The trap-filling wave in a nitride: limits and scaling

1. The model and its closed solution

Carriers of one sign enter a nitride film at x = 0 and move towards x = L. The film holds N traps per volume, all empty at t = 0, and each takes one carrier. The premises are:

• Capture is irreversible. An empty trap captures at the rate s·F, where F(x,t) is the local carrier flux and s is a constant effective cross-section.
• The free charge stored in the film is neglected, so a carrier lost from the flux is a carrier trapped.
• The electrode at x = L removes carriers and injects none.

With f the filled fraction of the traps, these premises read

∂f/∂t = s F (1 − f),  ∂F/∂x = −N ∂f/∂t.

Let q be the magnitude of the carrier charge, Q(t) the magnitude of the charge injected per area, and P = Q/q. Let G(x,t) be the number of carriers per area that have passed x by time t, so that G(0,t) = P.

Pause and predict: which of the two equations can be integrated over time at fixed x?

Both can. The first gives 1 − f = exp(−sG). The second gives ∂G/∂x = −N f. Together they leave one equation in x:

∂G/∂x = −N [1 − exp(−sG)].

Multiply by s·exp(sG) and set u = exp(sG) − 1. Then ∂u/∂x = −sN u, so u falls exponentially from its value exp(sP) − 1 at x = 0. Since f = u/(1 + u),

f = [exp(sQ/q) − 1] / [exp(sQ/q) + exp(sNx) − 1].

The current may vary in time, because the injected charge Q is all that enters.

2. Dimensional analysis

Pause and predict: how many dimensionless groups can be built from s, P, N and x?

Their dimensions are length², length⁻², length⁻³ and length. Four quantities with one base dimension give three groups, for example sP, sNx and N s^(3/2). The equations remove one of them. Write

p = sP = sQ/q,  ξ = sNx = x/d,  d = 1/(sN),  g = sG.

The equation for G becomes ∂g/∂ξ = −(1 − e^(−g)) with g = p at ξ = 0, and the third group is absent. Thus

f = (e^p − 1)/(e^p + e^ξ − 1).

The film thickness adds one more group, λ = sNL = L/d. It sets where the profile is cut off, but leaves the profile inside unchanged.

3. Injected charge: small and large p

Pause and predict: at small dose, does the profile already look like a front?

Expand at fixed ξ. With u = (p + p²/2 + …)e^(−ξ) and f = u − u² + …,

f = p e^(−ξ) [1 + p(1/2 − e^(−ξ)) + …].

The leading profile is an exponential of decay length d. The correction is negative for ξ < ln 2, where traps are being used up, and positive for ξ > ln 2, where the flux that passes the filled traps arrives.

For large p, first rewrite the solution without approximation:

f = 1/[1 + exp(ξ − ξ_f)],  ξ_f = ln(e^p − 1).

The shape is the same at every dose p > 0; the dose shifts it. The half-filled point lies at x_f = d·ξ_f, which is inside the nitride for ln 2 < p < ln(1 + e^λ). Its large-dose form is

x_f = Q/(qN) + d ln(1 − e^(−p)) = Q/(qN) − d e^(−p) + …

So the front travels the distance Q/(qN), less a lag that dies out exponentially.

Pause and predict: the front starts late and yet the lag vanishes. What must its speed do?

It must exceed the limiting speed. Differentiation gives

dx_f/dt = (J/qN)/(1 − e^(−p)),

with J the magnitude of the injected current density. At entry, p = ln 2, the half-filled point moves at twice J/(qN), and then, at constant J, slows towards J/(qN).

In the frame of the front, hold η = ξ − p fixed and let f₀ = 1/(1 + e^η). Because ∂f/∂ξ_f = f(1 − f) and ξ_f is shifted by −e^(−p) from p,

f = f₀ − e^(−p) f₀(1 − f₀) + …

At a fixed position, on the other hand, large p gives saturation:

1 − f = e^(ξ−p) [1 − (e^ξ − 1)e^(−p) + …].

Taking the entry of the half-filled point as the criterion, the crossover in dose lies at Q = (q/s) ln 2.

4. Position and trap density: small and large ξ

At fixed s and P, the quantities x and N enter f through their product. One expansion therefore serves both. Dividing f by its value at the injecting contact, f(0) = 1 − e^(−p), gives

f/f(0) = 1/[1 + e^(−p)(e^ξ − 1)].

Small x or small N:

f = (1 − e^(−p)) [1 − ξ e^(−p) + …].

Large x or large N:

f = (e^p − 1)e^(−ξ) [1 − (e^p − 1)e^(−ξ) + …].

Pause and predict: where does the first form hand over to the second?

Take the place where f has dropped to half of f(0). This gives ξ = ln(1 + e^p), or x = d ln(1 + e^p). For small dose the crossover tends to d ln 2, a length set by capture. For large dose it tends to Q/(qN), a length set by counting traps. At fixed x the same condition gives the crossover density N = ln(1 + e^p)/(s x).

The ratio f/f(0) has a second meaning. Since F(x)/F(0) = ∂g/∂p = e^p/(e^p + e^ξ − 1), the surviving share of the flux equals f/f(0).

5. Cross-section: small and large s

The cross-section sits in both p and ξ, so it needs its own expansion. At fixed P, N and x, small s gives

f = sP [1 − s(P/2 + Nx) + …].

The leading term is uniform in x: weak capture hardly depletes the flux. The two parts of the correction are trap filling (P/2) and flux loss (Nx).

Pause and predict: what remains as s grows without bound?

A step at x = P/N. Its leading exponential corrections are

behind the step, 0 ≤ x < P/N:  f = 1 − exp[−s(P − Nx)] + …
ahead of it, x > P/N:  f = exp[−s(Nx − P)] + …

At x = P/N itself, f = (e^p − 1)/(2e^p − 1), which tends to 1/2.

Two scales mark the crossover. The small-s correction reaches one at s₁ = 1/(P/2 + Nx). The exponent of the step form reaches one at s₂ = 1/|P − Nx|. Close to the front s₂ grows without bound, so the sharp-step form needs an ever larger s there.

The width of the front follows from its shape. Between f = 9/10 and f = 1/10 lies the distance 2d ln 9, provided both points are inside the film. It scales as 1/(sN) and does not depend on dose.

6. Film thickness: small and large λ

Let T be the number of trapped carriers per area. It equals the number injected minus the number that passed x = L, so

sT = p + λ − ln(e^p + e^λ − 1).

Pause and predict: what happens to T if p and λ are exchanged?

Nothing. Each limit in thickness therefore has a twin in dose:

λ small:  sT = λ(1 − e^(−p)) − (λ²/2)e^(−p)(1 − e^(−p)) + …
p small:  sT = p(1 − e^(−λ)) − (p²/2)e^(−λ)(1 − e^(−λ)) + …
λ large:  sT = p − (e^p − 1)e^(−λ) + …
p large:  sT = λ − (e^λ − 1)e^(−p) + …

The last two lines say that a thick film catches every carrier to leading order, and that a large dose fills every trap. These two laws, T = P and T = NL, cross at Q = qNL. There p = λ, and the trapped number falls short of NL by

ln(2 − e^(−λ))/s,

which is below (ln 2)/s. The relative rounding of the corner is ln(2 − e^(−λ))/λ and shrinks as the film gets thicker.

A film starts to act as thick when it catches half of the first carriers: 1 − e^(−λ) = 1/2, or L = d ln 2.

7. Numbers for a capacitor under constant current

Take a model of a 30 nm LPCVD Si₃N₄ test capacitor, driven at J = 10⁻⁷ A/cm². The trap density N = 5 × 10¹⁸ cm⁻³ and the effective cross-section s = 5 × 10⁻¹³ cm² are assumed. The results below belong to this model. With constant current, P = Jt/q and p = sJt/q.

Pause and predict: is this film thin or thick on the scale d?

The capture length is d = 4 nm, so λ = 7.50, and the film is thick: the crossover thickness d ln 2 is 2.77 nm. The crossovers in time are:

• half-filled point enters the film: t = q ln 2/(sJ) = 2.22 s;
• injected carriers equal the number of traps: t = qNL/J = 24.0 s, at a charge qNL = 2.40 µC/cm².

At the second crossover the share of filled traps, averaged over the film, is 0.908.

The closed solution gives these filled fractions, rounded, at the contact, mid-film and far side:

t = 0.3 s, p = 0.0936:  f(0) = 0.0894, f(L/2) = 0.00230, f(L) = 5.43 × 10⁻⁵
t = 3 s, p = 0.936:  f(0) = 0.608, f(L/2) = 0.0352, f(L) = 8.57 × 10⁻⁴
t = 12 s, p = 3.74:  f(0) = 0.976, f(L/2) = 0.493, f(L) = 0.0223
t = 30 s, p = 9.36:  f(0) = 1.00, f(L/2) = 0.996, f(L) = 0.866

Now test the limiting forms.

Small dose, t = 0.3 s, at the contact: the leading term is 0.09362, the corrected value is 0.08924, and the closed solution gives 0.08937.

Large dose, t = 12 s, at mid-film: the travelling profile f₀ gives 0.4987, its corrected value is 0.4928, and the closed solution gives 0.4927.

At the same time, the distance Q/(qN) is 14.98 nm and the half-filled point is at 14.88 nm. The front width 2d ln 9 is 17.6 nm, and both of its end points lie inside the film.

Position x runs from the injecting contact to the far side of the 30 nm film, and the filled fraction f is plotted at the four times above, with J = 10⁻⁷ A/cm², N = 5 × 10¹⁸ cm⁻³ and s = 5 × 10⁻¹³ cm² held fixed. At t = 0.3 s and 3 s the filling is concentrated near the contact. At 12 s a front stands near mid-film, and at 30 s only the region near the far side is still visibly short of full.

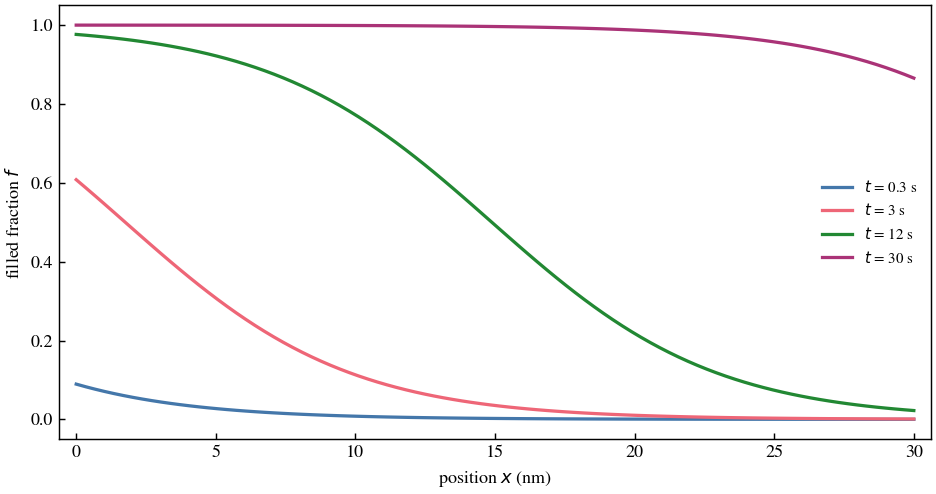

For the far side at t = 12 s, the cross-section scales are s₁ = 5.33 × 10⁻¹⁴ cm² and s₂ = 1.33 × 10⁻¹³ cm². The assumed s lies above both, so the exponential tail ahead of the step is the fitting limit there.

8. Last predictions

Double J. The same sequence of profiles appears in half the time, because t enters through Jt.

Double N at fixed s, L and J. The capture length d and the front width halve, the limiting front speed J/(qN) halves, and the time qNL/J doubles. The entry time q ln 2/(sJ) stays the same.

Double s at fixed N, L and J. The front width and the entry time halve, while J/(qN) and qNL/J stay the same. The cross-section and the trap density together set how sharp the wave is; the trap density and the current set its limiting speed.